\section*{A Bose--Hubbard chain reconstructed from the dimensions of its Fock sectors}

\subsection*{Problem}

An open chain of $L\ge 2$ sites holds $N=L$ rubidium atoms (unit filling), treated as identical bosons in one internal state with one orbital per site. With $[b_i,b_j^\dagger]=\delta_{ij}$ and $n_i=b_i^\dagger b_i$, the model is
\begin{equation}
H=-JT+UQ,\qquad T=\sum_{i=1}^{L-1}\bigl(b_i^\dagger b_{i+1}+b_{i+1}^\dagger b_i\bigr),\qquad Q=\frac{1}{2}\sum_{i=1}^{L}n_i(n_i-1).
\label{eq:H}
\end{equation}
This form fixes the zero of energy, and $J>0$ by convention. The average $\langle X\rangle=D^{-1}\,\mathrm{Tr}\,X$ gives equal weight to the $D$ states of the $N$-particle sector. The entropy of this mixture, in units of $k_B$, is $s=\ln D$. The spectrum has the mean $\bar E=\langle H\rangle$ and the variance $\sigma^2=\langle H^2\rangle-\bar E^2$.

The following data are made for this exercise and stand for the rounded output of a calculation. Errors are independent standard uncertainties, and $h$ is Planck's constant.
\begin{equation}
s=14.1\pm 0.2,\qquad \bar E/h=(4.06\pm 0.02)\ \mathrm{kHz},\qquad \sigma/h=(2.20\pm 0.01)\ \mathrm{kHz}.
\end{equation}

\begin{enumerate}
\item[(a)] Derive the dimensions of the Fock sectors for bosons and fermions.
\item[(b)] Find $L$.
\item[(c)] Find $U$ and $J$.
\item[(d)] Carry the errors of the data through to $U$, $J$ and $U/J$.
\item[(e)] A model chain of $\ell$ semiconductor quantum dots, each with one orbital and two spin states, holds $\ell$ electrons (half filling). Its entropies, also made for the exercise, are $s_1=8.1\pm 0.1$ for all states of this electron number and $s_2=6.1\pm 0.1$ for one sector of definite $S_z$. Find $\ell$, $|S_z|$ and the dimension of the Fock space.
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) Counting.}
The occupation states $|n_1,\dots,n_M\rangle$ form an orthonormal basis of the Fock space over $M$ modes. Give each state the weight $x^{n_1+\dots+n_M}$, with $|x|<1$. The sum of the weights factorises over the modes, and its coefficient of $x^N$, written $[x^N]$, counts the states with $N$ particles. A bosonic mode contributes $1+x+x^2+\dots=1/(1-x)$ and a fermionic mode $1+x$, so
\begin{equation}
D_B(N,M)=[x^N](1-x)^{-M}=\binom{N+M-1}{N},\qquad D_F(N,M)=[x^N](1+x)^M=\binom MN.
\label{eq:dims}
\end{equation}
Evaluating the polynomial $(1+x)^M$ at $x=1$ adds up all fermionic sectors and gives $2^M$ for the whole Fock space.

For spin-$1/2$ fermions in $\ell$ spatial orbitals, $M=2\ell$. Fixing $N=N_\uparrow+N_\downarrow$ and $S_z=(N_\uparrow-N_\downarrow)/2$, in units of $\hbar$, fixes both spin populations. Their orbitals are chosen independently, so
\begin{equation}
D(N_\uparrow,N_\downarrow)=\binom{\ell}{N_\uparrow}\binom{\ell}{N_\downarrow}.
\label{eq:spin}
\end{equation}
At half filling, $N=\ell$, the sectors of all $S_z$ together have the dimension
\begin{equation}
\sum_{N_\uparrow=0}^{\ell}\binom{\ell}{N_\uparrow}\binom{\ell}{\ell-N_\uparrow}=\binom{2\ell}{\ell}\sim\frac{4^\ell}{\sqrt{\pi\ell}}.
\label{eq:half}
\end{equation}
The last step uses Stirling's formula $\ell!\sim\sqrt{2\pi\ell}\,(\ell/e)^\ell$, where $\sim$ means that the ratio tends to 1 as $\ell\to\infty$.

\paragraph{(b) Length of the chain.}
At unit filling, \eqref{eq:dims} and \eqref{eq:half} give
\begin{equation}
D=\binom{2L-1}{L}=\frac{1}{2}\binom{2L}{L}\sim\frac{4^L}{\sqrt{4\pi L}}.
\end{equation}
The asymptotic form defines a continuous estimate $L_*$, and differentiation gives its response to an error $\delta s$:
\begin{equation}
s=2L_*\ln2-\tfrac{1}{2}\ln(4\pi L_*),\qquad \delta L_*=\frac{\delta s}{2\ln2-1/(2L_*)}.
\end{equation}
The root with $L_*\ge2$ is $L_*=11.98\pm 0.15$. The nearest integers are now tested with the binomial itself, $u_s$ being the uncertainty of $s$.

\begin{center}
\begin{tabular}{cccc}
$L$ & $D$ & $\ln D$ & $(\ln D-s)/u_s$\\
\hline
$11$ & $352716$ & $12.77$ & $-6.6$\\
$12$ & $1.35 \times 10^{6}$ & $14.12$ & $0.1$\\
$13$ & $5.20 \times 10^{6}$ & $15.46$ & $6.8$
\end{tabular}
\end{center}

Adding one site and one atom multiplies $D$ by $2(2L+1)/(L+1)>1$, so more distant lengths fit worse than the two neighbours. Hence $L=N=12$, and every other integer misses the datum by more than six standard uncertainties.

\paragraph{(c) Interaction and tunnelling.}
The moments of $H$ reduce to ratios of sector dimensions. Write $n^{(\alpha)}=n(n-1)\cdots(n-\alpha+1)$, with $n^{(0)}=1$. Differentiating the geometric series $\alpha$ times gives $\sum_n n^{(\alpha)}x^n=\alpha!\,x^\alpha/(1-x)^{\alpha+1}$. Insert such factors for two sites $i\ne j$ and keep $1/(1-x)$ for the other $L-2$ sites:
\begin{equation}
\bigl\langle n_i^{(\alpha)}n_j^{(\beta)}\bigr\rangle=\frac{\alpha!\,\beta!}{D}\,[x^N]\frac{x^{\alpha+\beta}}{(1-x)^{L+\alpha+\beta}}=\alpha!\,\beta!\,f_{\alpha+\beta},
\end{equation}
\begin{equation}
f_r=\frac{D_B(N-r,L+r)}{D_B(N,L)}=\prod_{k=0}^{r-1}\frac{N-k}{L+k}.
\end{equation}
A sector of negative particle number counts as empty. For $N=L$,
\begin{equation}
f_1=1,\qquad f_2=\frac{L-1}{L+1},\qquad f_3=f_2\,\frac{L-2}{L+2},\qquad f_4=f_3\,\frac{L-3}{L+3}.
\end{equation}
Each site contributes $\tfrac{1}{2}\langle n_i^{(2)}\rangle=f_2$ to $\langle Q\rangle$, so
\begin{equation}
q\equiv\langle Q\rangle=Lf_2=\frac{L(L-1)}{L+1}.
\end{equation}
In $Q^2$, each of the $L(L-1)$ ordered pairs of different sites contributes $f_4$. The $L$ terms on a single site follow from $(n^{(2)})^2=n^{(4)}+4n^{(3)}+2n^{(2)}$. Thus
\begin{equation}
\langle Q^2\rangle=L(L-1)f_4+L(6f_4+6f_3+f_2)=q^2\,\frac{(L+1)(L+8)}{(L+2)(L+3)},
\end{equation}
and subtraction of $q^2$ leaves
\begin{equation}
\langle Q^2\rangle-q^2=c\,q^2,\qquad c=\frac{2(2L+1)}{(L+2)(L+3)}.
\end{equation}

In the occupation basis $Q$ is diagonal and $T$ has a zero diagonal, so $\langle T\rangle=\langle TQ\rangle=\langle QT\rangle=0$. The diagonal of $T^2$ consists of hops followed by their reverse. Each of the $2(L-1)$ directed hops contributes $\langle n_i(n_j+1)\rangle=f_2+f_1$, which gives
\begin{equation}
\langle T^2\rangle=2(L-1)\,\frac{2L}{L+1}=4q.
\end{equation}
With \eqref{eq:H}, the two energies in the data are therefore
\begin{equation}
\bar E=qU,\qquad \sigma^2=4qJ^2+c\,\bar E^2,
\end{equation}
and the inversion is
\begin{equation}
U=\frac{\bar E}{q},\qquad J=\sqrt{\frac{\sigma^2-c\,\bar E^2}{4q}}.
\label{eq:inv}
\end{equation}
The sign of $J$ has to come from the convention: the unitary map $b_j\to(-1)^jb_j$ reverses $T$ and preserves $Q$, so $J$ and $-J$ have the same spectrum.

For the length found in (b), $q=10.15$ and $c=0.2381$. A solution with $J>0$ requires $\sigma>\sqrt c\,|\bar E|$. The data meet this condition, since $\sqrt c\,\bar E/h=1.98$ kHz. Equation \eqref{eq:inv} yields $U/h=400$ Hz and $J/h=150$ Hz.

\paragraph{(d) Errors.}
An error in $s$ that leaves the selected integer $L$ unchanged does not enter \eqref{eq:inv}. At fixed $L$ and to first order in the errors, logarithmic differentiation gives
\begin{equation}
\frac{\delta U}{U}=\frac{\delta\bar E}{\bar E},\qquad \frac{\delta J}{J}=w\,\frac{\delta\sigma}{\sigma}-(w-1)\,\frac{\delta\bar E}{\bar E},
\label{eq:lin}
\end{equation}
with the amplification factor
\begin{equation}
w=\frac{\sigma^2}{\sigma^2-c\,\bar E^2}=1+\frac{cq}{4}\Bigl(\frac UJ\Bigr)^2=5.29.
\label{eq:w}
\end{equation}
Let $\epsilon_X$ denote the relative standard uncertainty of $X$. The data have $\epsilon_{\bar E}=0.49\,\%$ and $\epsilon_\sigma=0.45\,\%$. Independent errors add in quadrature, so
\begin{equation}
\epsilon_U=\epsilon_{\bar E},\qquad \epsilon_J=\sqrt{w^2\epsilon_\sigma^2+(w-1)^2\epsilon_{\bar E}^2}=3.2\,\%.
\end{equation}
An error in $\bar E$ moves $U$ and $J$ in opposite directions. Averaging the product of the two relations in \eqref{eq:lin} gives their correlation coefficient,
\begin{equation}
\rho=-\frac{(w-1)\,\epsilon_{\bar E}}{\epsilon_J}=-0.66.
\end{equation}
Their difference gives the error of the ratio with this correlation included:
\begin{equation}
\frac{\delta(U/J)}{U/J}=w\Bigl(\frac{\delta\bar E}{\bar E}-\frac{\delta\sigma}{\sigma}\Bigr),\qquad \epsilon_{U/J}=w\sqrt{\epsilon_{\bar E}^2+\epsilon_\sigma^2}=3.5\,\%.
\end{equation}
The parameters of the model are thus
\begin{equation}
\frac Uh=(400\pm 2)\ \mathrm{Hz},\qquad \frac Jh=(150\pm 5)\ \mathrm{Hz},\qquad \frac UJ=2.66\pm 0.09.
\end{equation}
The relative uncertainty of $J$ exceeds that of $U$ because $J$ is found from a difference: tunnelling supplies the fraction $1/w=0.19$ of the variance $\sigma^2$. By \eqref{eq:w}, at fixed $L$ and fixed relative errors of the data, $\epsilon_{U/J}$ increases linearly with $(U/J)^2$.

How precisely could the parameters be recovered at other values of $U/J$? The figure shows the three relative uncertainties against this ratio, with $L=12$, $\epsilon_{\bar E}=0.49\,\%$ and $\epsilon_\sigma=0.45\,\%$ held fixed. While $\epsilon_U$ is constant, $\epsilon_J$ and $\epsilon_{U/J}$ pass from a plateau to quadratic growth around $U/J=2/\sqrt{cq}=1.29$, where $w=2$ and tunnelling supplies half of the variance; the present chain, at $U/J=2.66$, lies beyond this crossover.

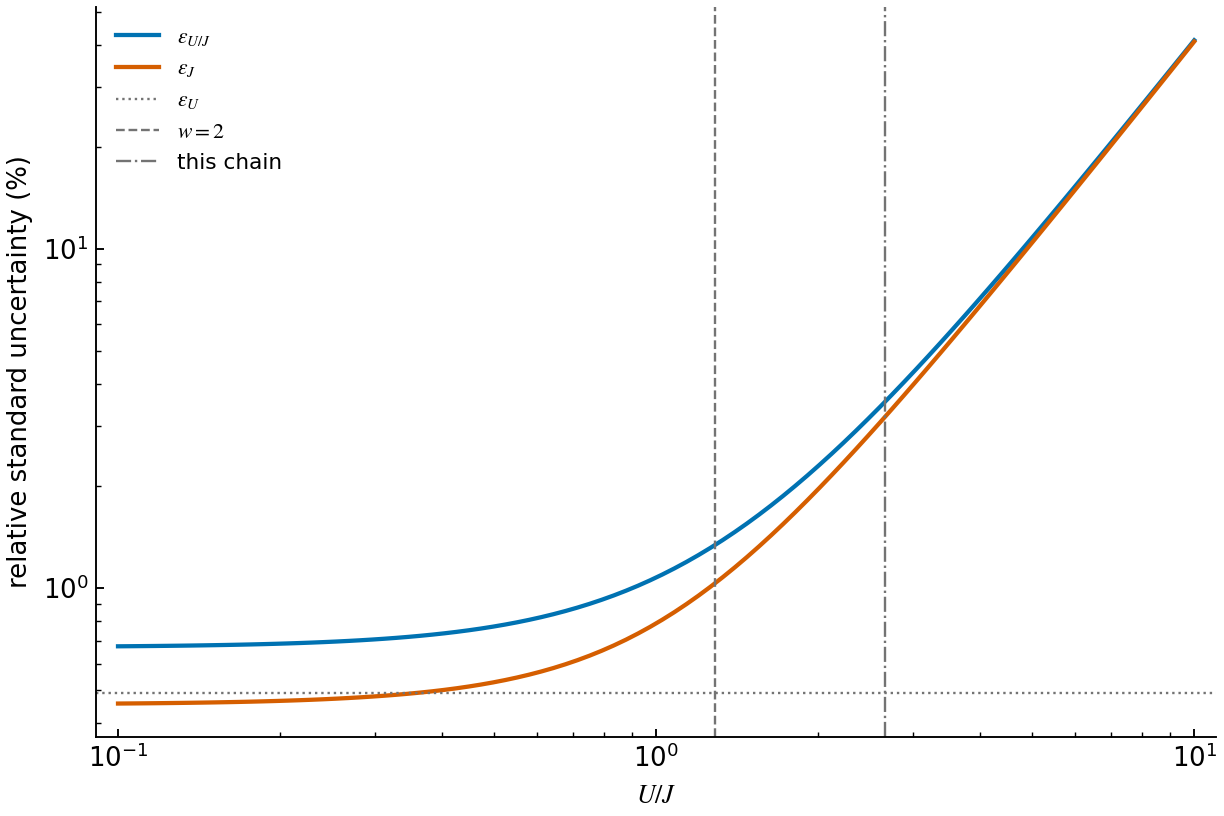

\paragraph{(e) The chain of dots.}
Equation \eqref{eq:half} defines the continuous estimate $\ell_*$ and its error:
\begin{equation}
s_1=2\ell_*\ln2-\tfrac{1}{2}\ln(\pi\ell_*),\qquad \delta\ell_*=\frac{\delta s_1}{2\ln2-1/(2\ell_*)}.
\end{equation}
The root with $\ell_*\ge1$ is $\ell_*=6.96\pm 0.08$. For $\ell=6$, $7$ and $8$, the values of $\ln\binom{2\ell}{\ell}$ are $6.83$, $8.14$ and $9.46$. The datum selects $\ell=7$.

With $N_\downarrow=\ell-N_\uparrow$, \eqref{eq:spin} becomes $\binom{\ell}{N_\uparrow}^2$. This is unchanged when the spins are exchanged, so $s_2$ leaves the sign of $S_z$ open, and we take $N_\uparrow\ge N_\downarrow$. In this range the dimension falls as $N_\uparrow$ rises. For $N_\uparrow=4$, $5$ and $6$, its logarithm is $7.11$, $6.09$ and $3.89$. Hence $N_\uparrow=5$, $N_\downarrow=2$ and $|S_z|=1.5$. In both selections the neighbouring integers miss the datum by more than ten standard uncertainties.

The sector of this $S_z$ contains $441$ of the $3432$ states at half filling, and the whole Fock space has the dimension $2^{2\ell}=16384$.